# Chemical potential from the pressure at an atom's edge

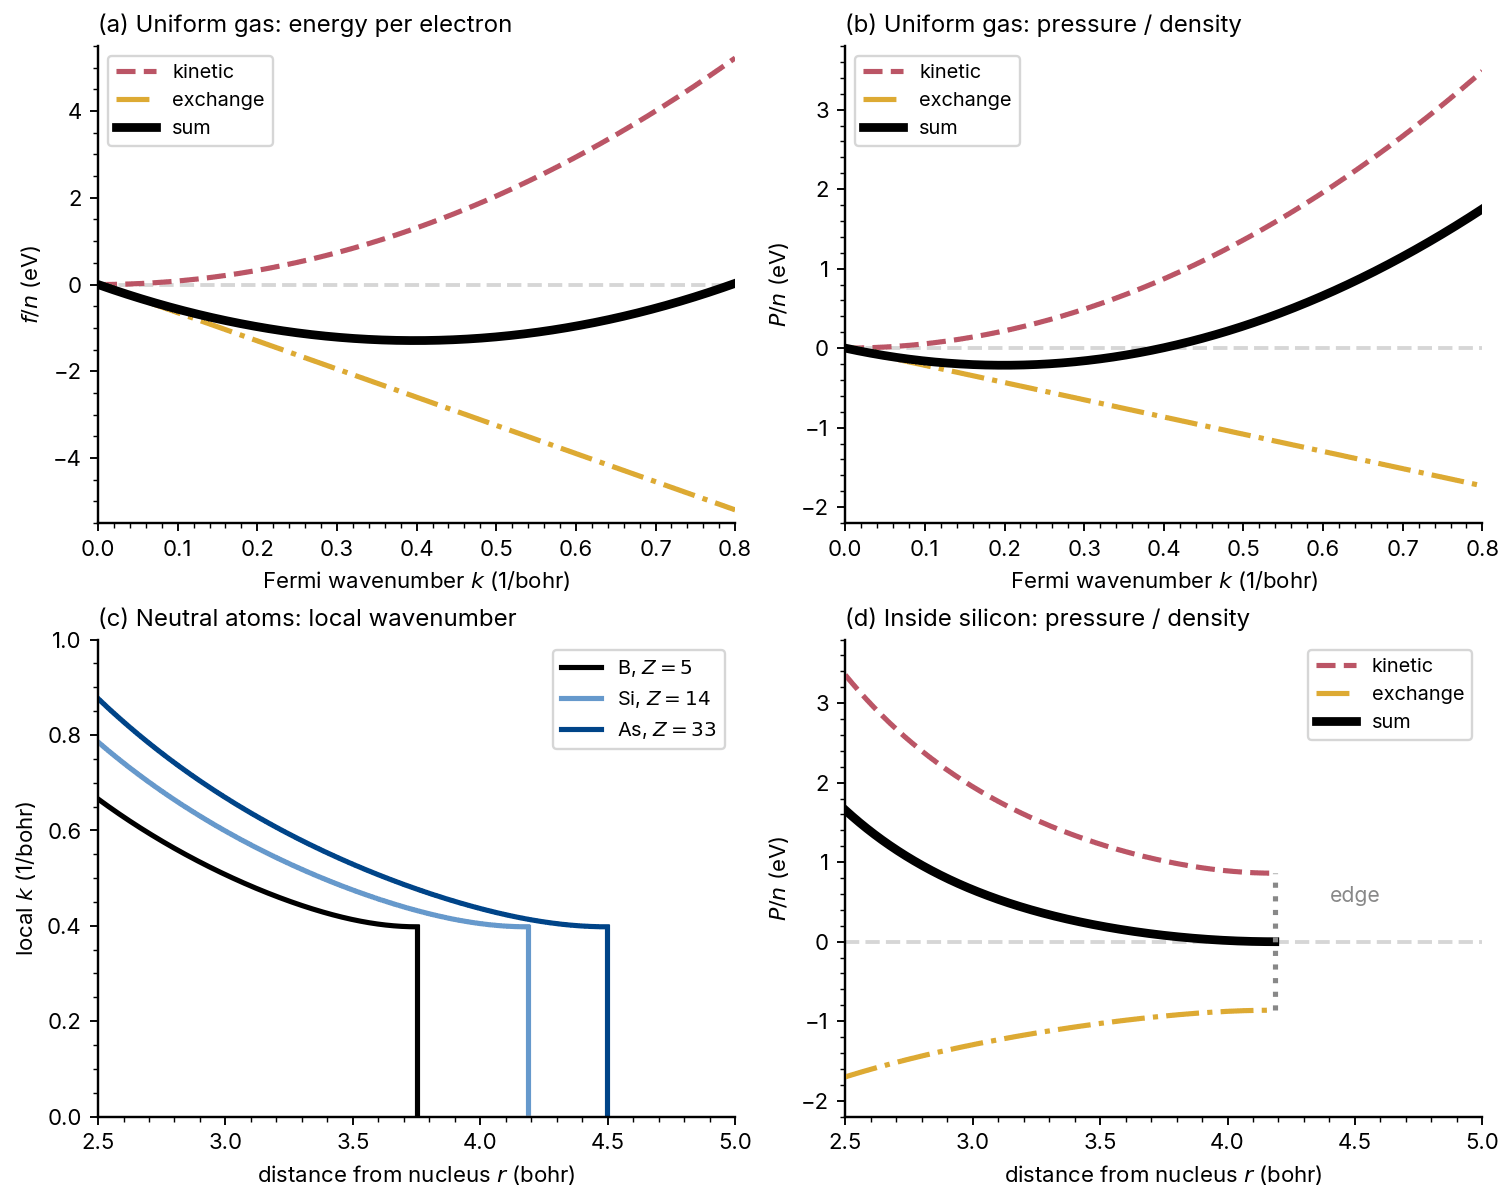

**Data.** Panels (c) and (d) show neutral atoms in the Thomas-Fermi-Dirac model, which treats the electrons at each point as a uniform gas with kinetic and exchange energy. The model atom ends in a sharp edge; a real atom has a smooth tail. $P$ is pressure, $n$ density and $f$ energy density.

**Problem.** Find silicon's chemical potential $\mu$ from panel (d) alone, then check it against the uniform gas.

**Solution.**

*1. Read the pressure.* The dotted line in (d) ends at about $\pm0.9$ eV, each readable to about 0.05 eV. The two contributions cancel, as they must at a free surface.

*2. Convert pressure to energy.* If an energy per electron scales as $\varepsilon_i\propto n^{\gamma_i}$, then $P_i/n=n\,d\varepsilon_i/dn=\gamma_i\varepsilon_i$. With $\gamma=2/3$ for kinetic energy and $1/3$ for exchange,

$$\frac fn=\frac32(0.9)-3(0.9)=-1.35\ \text{eV}.$$

Cancelling pressures thus leave a net binding energy.

*3. Identify $\mu$.* Inside the atom $\mu=df/dn-\phi$, where $\phi$ is the electrostatic potential energy of a unit positive charge. Since $df/dn=f/n+P/n$, and both $P$ and $\phi$ vanish at a neutral atom's edge, $\mu=f/n\approx-1.35$ eV, with a reading error of about 0.08 eV.

**Check.** Take the height of silicon's vertical step in (c) and enter (a) at that $k$. Where on the black curve do you land, and does its depth agree with step 3?

**Transfer.** Compare the boron and arsenic steps in (c). Their heights settle $\mu$ for both atoms without another calculation, although their radii differ.

This universality is also the model's weakness: silicon's highest occupied Hartree-Fock level lies at $-8.2$ eV, about six times deeper. The check confirms the model's internal consistency, not its ionization energies.